# Response question: four interleaved i-line exposures in a linear resist

**Setting.** A grating image of pitch $p$ = 800 nm is exposed four times into the same resist, with equal doses and no development in between. Each exposure is shifted by 200 nm from the one before. The wavelength is $\lambda$ = 365 nm and the numerical aperture is NA = 0.60.

**Question.** The summed dose in this setting is uniform. What appears, with which sign and size, when one condition is changed?

1. NA is raised to 0.75.
2. Two exposures shifted by 400 nm replace the four.
3. One exposure receives 5 % more dose, or 5 % less.
4. One exposure is displaced by $\delta$ = 10 nm towards $+x$.
5. The resist responds to the square of the intensity in each exposure.

All other conditions stay as they are in each case.

## The cancellation theorem

**Premises.** The resist is linear in this sense: the doses of successive exposures add, and exposure does not change the optical properties of the film. The later chemistry may be any local function of the summed dose.

Write the dose of one exposure as a Fourier series,

$$I(x)=\sum_m c_m e^{2\pi i m x/p},\qquad c_{-m}=c_m^* .$$

Exposure $j$ delivers $I(x-jp/N)$ with $j=0,\dots,N-1$. The sum is

$$D(x)=\sum_m c_m S_m e^{2\pi i m x/p},\qquad S_m=\sum_{j=0}^{N-1}q^j,\qquad q=e^{-2\pi i m/N}.$$

If $m$ is a multiple of $N$, then $q=1$ and $S_m=N$. Otherwise $q\neq1$ while $q^N=1$, so $S_m=(1-q^N)/(1-q)=0$. The sum therefore keeps those harmonics whose order is a multiple of $N$, and removes the rest.

**Band limit.** For each source point, the pupil passes field components with lateral frequencies between $-\mathrm{NA}/\lambda$ and $+\mathrm{NA}/\lambda$. Intensity contains differences of two such frequencies, so $c_m=0$ whenever $|m|/p>2\mathrm{NA}/\lambda$. Adding the intensities of different source points does not widen this band.

**Result.** If

$$\frac{N}{p}>\frac{2\,\mathrm{NA}}{\lambda},$$

every nonzero multiple of $N$ lies outside the band, and $D(x)=Nc_0$. Any local function of this dose is uniform too, so a threshold at development cannot bring back a pattern.

In the setting, the finest intensity period that the pupil permits is $\lambda/(2\mathrm{NA})$ = 304 nm. The hoped-for period of 200 nm is shorter. The four exposures give a uniform dose.

## A model image for the sizes

The theorem needs no details of the image, but the size of a response does. The assumed model has these parts:

- a thin mask with clear and opaque stripes of equal width, with coordinates referred to the wafer;
- a coherent plane wave at normal incidence, with its electric field parallel to the stripes;
- a pupil without aberration that transmits every order inside it fully;
- a thin resist layer at best focus, with dose proportional to intensity.

The first diffraction orders leave at the sine $\lambda/p$ = 0.456, inside the pupil. The second orders would need 0.9125 and are blocked. With $\theta=2\pi x/p$ and $x=0$ at the centre of a clear stripe, the field is $a_0+2a_1\cos\theta$, where $a_0=1/2$ and

$$a_1=\frac{1}{2\pi}\int_{-\pi/2}^{\pi/2}\cos\theta\,d\theta=\frac1\pi .$$

Squaring gives, in units of the open-frame dose of one exposure,

$$I=c_0+2c_1\cos\theta+2c_2\cos2\theta,$$

$$c_0=\frac14+\frac{2}{\pi^2},\qquad c_1=\frac1\pi,\qquad c_2=\frac1{\pi^2}.$$

The peak is $I_{\max}=(1/2+2/\pi)^2$ = 1.29, and the mean is $c_0$ = 0.453. The minimum is zero, because the field vanishes at $\cos\theta=-\pi/4$.

The size of a response is stated as the contrast

$$K=\frac{D_{\max}-D_{\min}}{D_{\max}+D_{\min}} .$$

## First by reasoning

**1. Higher NA: no response.** At NA = 0.75 the band reaches down to a period of 243 nm. The third harmonic, at 267 nm, is now permitted, but 3 is not a multiple of 4 and it cancels. The fourth harmonic is still outside the band. The dose stays uniform for any illumination through this pupil.

**2. Two exposures: a pattern of half the pitch appears.** The second harmonic now survives, since 2 is a multiple of $N=2$. Its period of 400 nm lies inside the band. The bright lines sit at the centres of the two exposures. Because $a_0^2>2a_1^2$, the mean $c_0=a_0^2+2a_1^2$ exceeds $4a_1^2=4c_2$. The contrast $2c_2/c_0$ is therefore below one half.

**3. Dose error: the original pitch returns.** Four equal exposures cancel, so what remains is the excess or deficit of the one exposure. An excess puts bright lines at that exposure's own line centres, and a deficit puts dark lines there. The period is 800 nm. To first order in the relative error $\varepsilon$, the swing $|\varepsilon|I_{\max}$ stands on a level $4c_0$, so $K\approx|\varepsilon|I_{\max}/(8c_0)$ = 1.78 %.

**4. Displacement: the original pitch returns, shifted sideways.** The displaced exposure adds dose on the side towards which it moves and removes dose on the other side. For $\delta>0$ the bright line lies to the right of the exposure's intended centre, and the dark line lies to the left. Harmonic $m$ changes by at most $4|c_m|\,m\pi\delta/p$ in amplitude. Dividing by the level $4c_0$ gives the bound

$$K\le\frac{\pi\delta}{p}\,\frac{c_1+2c_2}{c_0},$$

which is 4.52 %.

**5. Square-law resist: the fine pitch appears.** The cancellation factor $S_m$ acts on any periodic response, so it acts on $I^2$ as well. But $I^2$ has twice the bandwidth of $I$. In the model it contains a fourth harmonic, made from the second harmonic multiplied by itself. This one survives, with period 200 nm and bright lines at the centres of all four exposures. Its amplitude relative to the mean is $2c_2^2/\langle I^2\rangle$. Since $\langle I^2\rangle\ge c_0^2$, the contrast is at most $2c_2^2/c_0^2$ = 10.0 %.

## Then by calculation

**1. Higher NA.** The fourth harmonic enters the band when

$$\mathrm{NA}\ge\frac{N\lambda}{2p},$$

which is 0.9125 here. The new value is below this, so $D=4c_0$ and $K=0$. Reaching the threshold would permit a fourth harmonic without guaranteeing one: its coefficient $c_4$ depends on the mask and the illumination.

**2. Two exposures.** Adding $I(\theta)$ and $I(\theta-\pi)$ removes the first harmonic:

$$D=2c_0+4c_2\cos2\theta,\qquad K=\frac{2c_2}{c_0}.$$

The contrast is 44.8 %. The pitch is half that of the mask image, yet it is not beyond the reach of a single exposure. Two plane waves at the sines $\pm\lambda/p$ = ±0.456 fit into the pupil and interfere with the same period of 400 nm.

**3. Dose error.** With exposure 0 multiplied by $1+\varepsilon$,

$$D=4c_0+\varepsilon I(x).$$

Since the minimum of $I$ is zero, the extremes of $D$ are $4c_0$ and $4c_0+\varepsilon I_{\max}$. For either sign of $\varepsilon$, with $|\varepsilon|<1$,

$$K=\frac{|\varepsilon|\,I_{\max}}{8c_0+\varepsilon I_{\max}} .$$

An excess of 5 % gives 1.75 %, and a deficit of 5 % gives 1.82 %. The deficit gives the larger contrast because it lowers the denominator.

**4. Displacement.** With exposure 0 displaced by $\delta$,

$$D=4c_0+I(x-\delta)-I(x).$$

Set $\varphi=2\pi\delta/p$ and $u=\theta-\varphi/2$. The difference of cosines gives

$$D-4c_0=A\sin u+B\sin2u,$$

$$A=4c_1\sin\frac{\varphi}{2},\qquad B=4c_2\sin\varphi .$$

For the small positive $\varphi$ used here, $A$ and $B$ are positive. The right-hand side is odd in $u$, so its maximum $G$ and minimum $-G$ have equal size, and $K=G/(4c_0)$. Both terms are positive for $0<u<\pi/2$, so the maximum lies there. Setting the derivative $A\cos u+2B\cos2u$ to zero gives

$$\cos u_*=\frac{-A+\sqrt{A^2+32B^2}}{8B},\qquad G=\sin u_*\,(A+2B\cos u_*).$$

The contrast is 3.92 %, below the bound found by reasoning. The bright line lies at $x=p(u_*+\varphi/2)/(2\pi)$ = 133 nm, to the right of the intended centre at $x=0$. Reversing $\delta$ mirrors the pattern and keeps the contrast. In this model the displacement of 10 nm produces more contrast than the dose error of 5 %.

The displacement leaves a bright line and a dark line on opposite sides of $x=0$, whereas the excess dose puts its bright line at $x=0$ itself. The curves show $D/(4c_0)-1$ over one pitch of 800 nm, with exposure 0 either displaced by $\delta$ = 10 nm or given 5 % more dose.

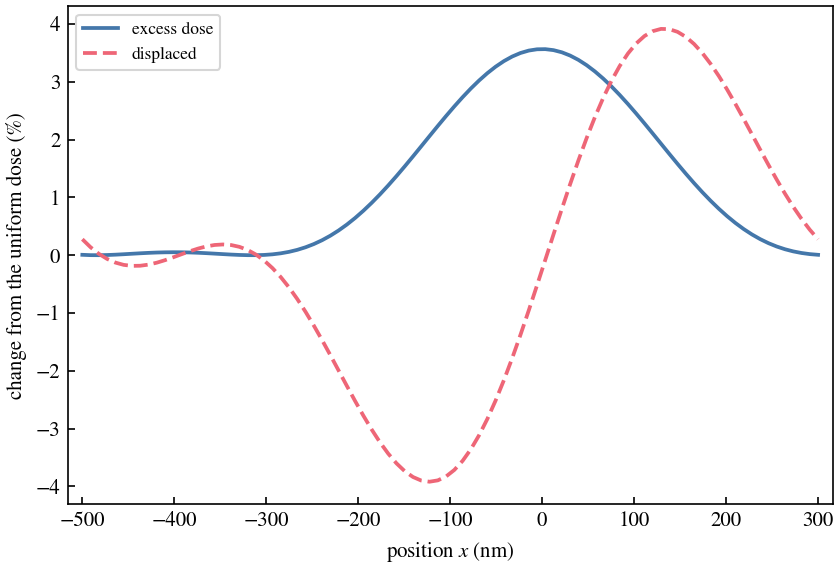

**5. Square-law resist.** Let the response be $Q=\sum_j I_j^2$, where $I_j$ is the image in exposure $j$. The mean of $I^2$ is

$$q_0=c_0^2+2c_1^2+2c_2^2 ,$$

and its fourth harmonic is $2c_2^2\cos4\theta$. Summing the four exposures leaves

$$Q=4q_0+8c_2^2\cos4\theta,\qquad K_Q=\frac{2c_2^2}{q_0},$$

where $K_Q$ is the contrast of $Q$. Its value is 4.80 %.

The order of operations decides this case. If the resist squares the summed dose instead, the response is $(4c_0)^2$ everywhere and the fine pitch is absent. The nonlinearity has to act on each exposure before the sum is formed.

## Answers side by side

| Change | Period that appears | Position of bright lines | Contrast |
|---|---|---|---|
| NA raised to 0.75 | none | none | 0 |
| Two exposures | 400 nm | centres of both exposures | 44.8 % |
| One dose 5 % high | 800 nm | centre of that exposure | 1.75 % |
| One exposure displaced by 10 nm | 800 nm | on the side it moved to | 3.92 % |
| Square-law response per exposure | 200 nm | centres of all four exposures | 4.80 % |

The contrasts belong to the assumed model image. The zero in the first row follows from the theorem and holds for any mask of pitch $p$ under the stated premises.

To predict a further change, ask two questions in order. Does it disturb the equal weights or equal steps that make $S_m$ vanish? If so, harmonics of the original pitch can return. Does it put a harmonic of order $N$ into the response of a single exposure? If so, the period $p/N$ appears.